Inferring the screening length of a monolayer from its partially screened interaction

1. The problem

A lattice model of the Hubbard type keeps one band, the target band. Its electrons interact through a Coulomb repulsion already screened by all transitions other than those within that band. These transitions form the rest space. We call this partially screened interaction W_r(q) at wave number q and V(R) at distance R. Units are SI, with C = e²/(4πε₀) = 1.440 eV nm.

The following values stand for a calculation of the static W_r in monolayer MoS₂. They were made for this exercise, so what we infer from them belongs to the model. Each has an independent standard error η = 1 % of its value, and q carries no error.

q (nm⁻¹)    W_r (eV nm²)
0.05        150
0.10        63.5
0.20        25.1
0.30        13.4
0.40        8.61

The task is to find the screening length of the layer and the permittivity of its surroundings, and then to predict V(R), all with errors.

2. A gapped rest space gives a polarization of order q²

We assume zero temperature, time-reversal symmetry and the random-phase approximation. We omit local fields, meaning variations of the potential within a unit cell, and take qa ≪ 1, where a is the lattice constant. With the bulk value a = 0.316 nm (compiled value, arXiv:1605.07067), the data reach qa = 0.13.

The polarization P is the induced electron density per unit of total potential energy. Split it as P = P_t + P_r, where P_t holds the transitions within the target band. With v the bare interaction, screening by the rest space gives W_r = v + vP_rW_r, so

W_r = v/(1 − vP_r).   (1)

Substitution shows that W_r/(1 − W_rP_t) = v/(1 − vP). A lattice model that uses W_r and supplies P_t itself therefore counts each transition once.

First-order perturbation theory gives

P_r(q) = −(2/Ω) Σ |M|²/ΔE,   M = ⟨m, k+q| exp(iq·r) |n, k⟩.

Here Ω is the volume of the crystal or the area of the layer. The sum runs over rest-space transitions, spin included, from an occupied Bloch state (n, k) to an empty one (m, k+q), and ΔE is the energy they cost.

Let all bands other than the target be full or empty, and let every ΔE be at least a gap Δ > 0. Each transition then joins two different bands, whose states are orthogonal, so M vanishes at q = 0. For states that vary smoothly with k, M = q·b + O(q²), with a vector b for each transition. To leading order,

P_r = −χq²,   χ = (2/Ω) Σ |u·b|²/ΔE,   (2)

where u is the unit vector along q. We take Σ|b|²/Ω to be finite. The gap then keeps χ finite, because χ ≤ 2Σ|b|²/(ΩΔ).

3. Three dimensions and two

In a bulk crystal v = 4πC/q². Writing χ₃ for χ, the powers of q cancel in vP_r, and (1) becomes

W_r = 4πC/(ε_r q²),   ε_r = 1 + 4πCχ₃.   (3)

If χ₃ is isotropic, V(R) = C/(ε_r R) at long distance: the repulsion is reduced by a constant factor.

We model the monolayer as a sheet of zero thickness with an in-plane isotropic χ₂, in a uniform medium of relative permittivity κ. The two-dimensional Fourier transform of C/(κR) is v = 2πC/(κq). Now vP_r is proportional to q, and

W_r = 2πC/[q(κ + r₀q)],   r₀ = 2πCχ₂.   (4)

The length r₀ is the screening length. A free layer has κ = 1 and W_r = 2πC/[q(1 + r₀q)], which approaches the bare interaction as q → 0.

4. The interaction in real space

We define the model's V(R) by using (4) at all q. The premise qa ≪ 1 then corresponds to R ≫ a. The angular part of the inverse transform gives the Bessel function J₀:

V(R) = C ∫₀^∞ J₀(qR)/(κ + r₀q) dq.

Insert 1/(κ + r₀q) = (1/κ) ∫₀^∞ exp[−t(1 + r₀q/κ)] dt and use ∫₀^∞ J₀(qR) exp(−qz) dq = 1/√(R² + z²). The result is the Keldysh form,

V(R) = (C/r₀) f(x),   x = κR/r₀,
f(x) = ∫₀^∞ exp(−t)/√(x² + t²) dt.   (5)

In terms of the Struve function H₀ and the Bessel function Y₀, f = (π/2)[H₀(x) − Y₀(x)].

Integration by parts gives f = ∫₀^∞ exp(−t) arsinh(t/x) dt. For x ≪ 1 we replace arsinh(t/x) by ln(2t/x) and obtain

V ≈ (C/r₀)[ln(2r₀/(κR)) − γ],   (6)

where γ = 0.5772 is Euler's constant.

For the opposite limit, 1/√(x² + t²) lies between 1/x − t²/(2x³) and 1/x. Integration gives 1 − 1/x² < xf < 1, so V → C/(κR) for x ≫ 1. In a free layer the interaction is thus logarithmic for R ≪ r₀ and is the unscreened C/R for R ≫ r₀.

The interaction (5) follows the tail C/(κR) at long distance and falls ever further below it at short distance, where it grows only logarithmically as R decreases. Both curves are drawn on logarithmic axes for r₀ = 4.08 nm and κ = 1.006, the values fitted in the next section. The vertical line marks x = 1, or R = r₀/κ = 4.05 nm, around which one regime passes gradually into the other.

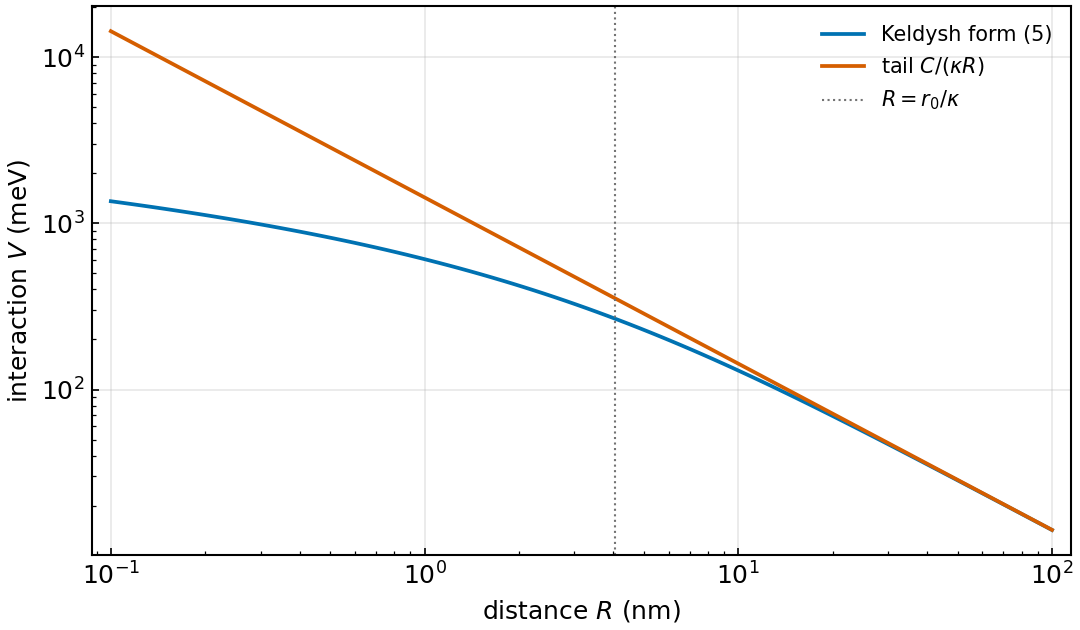

5. Inverting the data

Equation (4) turns into a straight line:

y ≡ 2πC/(qW_r) = κ + r₀q.

The five data give y = 1.206, 1.425, 1.802, 2.251 and 2.627. To first order δy/y = −δW_r/W_r, so yᵢ has the standard error ηyᵢ and receives the weight wᵢ = 1/(ηyᵢ)².

We minimize Q = Σwᵢ(yᵢ − κ − r₀qᵢ)². Define

S₀ = Σwᵢ,   S₁ = Σwᵢqᵢ,   S₂ = Σwᵢqᵢ²,
T₀ = Σwᵢyᵢ,   T₁ = Σwᵢqᵢyᵢ,   D = S₀S₂ − S₁².

Setting both derivatives of Q to zero gives S₀κ + S₁r₀ = T₀ and S₁κ + S₂r₀ = T₁, so

κ = (S₂T₀ − S₁T₁)/D,   r₀ = (S₀T₁ − S₁T₀)/D.

With the weights held fixed, errors δyᵢ shift the parameters by

δκ = Σwᵢ(S₂ − S₁qᵢ)δyᵢ/D,   δr₀ = Σwᵢ(S₀qᵢ − S₁)δyᵢ/D.

The δyᵢ are independent with variance 1/wᵢ. The variance of r₀ is therefore Σwᵢ(S₀qᵢ − S₁)²/D² = S₀(S₀S₂ − S₁²)/D². Treating the other products in the same way, we find

σ²(r₀) = S₀/D,   σ²(κ) = S₂/D,   cov(κ, r₀) = −S₁/D.   (7)

The data yield

r₀ = 4.08 ± 0.07 nm,   κ = 1.006 ± 0.012,

with a correlation coefficient of -0.79. The minimum of Q is 2.9, against an expected value of 3 for five data and two parameters. The intercept lies within one standard error of 1, so the data are consistent with a free layer.

A scale error common to all data is not covered by (7). Multiplying every W_r by 1 + β divides both κ and r₀ by 1 + β and leaves Q unchanged, so the residuals cannot reveal it.

6. Carrying the errors into V(R)

Define s = −x f′(x)/f(x). Differentiating (5) gives

s = (x²/f) ∫₀^∞ exp(−t)/(x² + t²)^(3/2) dt,

which lies between 0 and 1 because x²/(x² + t²) does. The logarithmic differential of V is

δV/V = −s δκ/κ − (1 − s) δr₀/r₀,

and its variance is

[σ(V)/V]² = s²σ²(κ)/κ² + (1 − s)²σ²(r₀)/r₀² + 2s(1 − s) cov(κ, r₀)/(κr₀).

The fitted parameters give:

R (nm)    V (meV)    V/(C/R)    s        σ(V)/V (%)
1         608        0.422      0.476    0.54
4         269        0.747      0.712    0.56
20        69.2       0.962      0.945    1.07
80        17.8       0.991      0.995    1.19

These V are the intersite repulsions of a lattice model with point-like orbitals. At the two shortest distances the relative error of V is smaller than that of either parameter. The negative covariance lowers it: without the covariance term it would be 1.03 % at 1 nm and 0.98 % at 4 nm.

Conversely, if κ is known and r₀ is inferred from a single value of V, the relative error is multiplied by 1/(1 − s). This factor is 1.9 at 1 nm and 200 at 80 nm. The far tail is therefore a poor source for r₀.

7. From the layer back to the bulk

Stack the sheets in vacuum at spacing d, and assume that each keeps its χ₂ and exchanges no electrons with the others. For an in-plane wave with the same phase in every sheet, the sheet j spacings away contributes (2πC/q) exp(−q|j|d) to v. Summing over all integers j gives v = (2πC/q) coth(qd/2), so

1 − vP_r = 1 + r₀q coth(qd/2).

For qd ≫ 1 this is the free-layer factor 1 + r₀q. For qd ≪ 1 it tends to the constant

ε_r = 1 + 2r₀/d,

which is (3) with χ₃ = χ₂/d. Take two sheets per period c = 1.2294 nm of bulk 2H-MoS₂ (compiled value, arXiv:1605.07067), so that d = 0.6147 nm, treated as free of error. Then σ(ε_r) = 2σ(r₀)/d, and the model stack has the in-plane constant ε_r = 14.3 ± 0.2. The rest space of the stack screens a long in-plane wave with the same phase in every sheet by this factor, whereas that of a single free sheet leaves the wave unscreened as q → 0.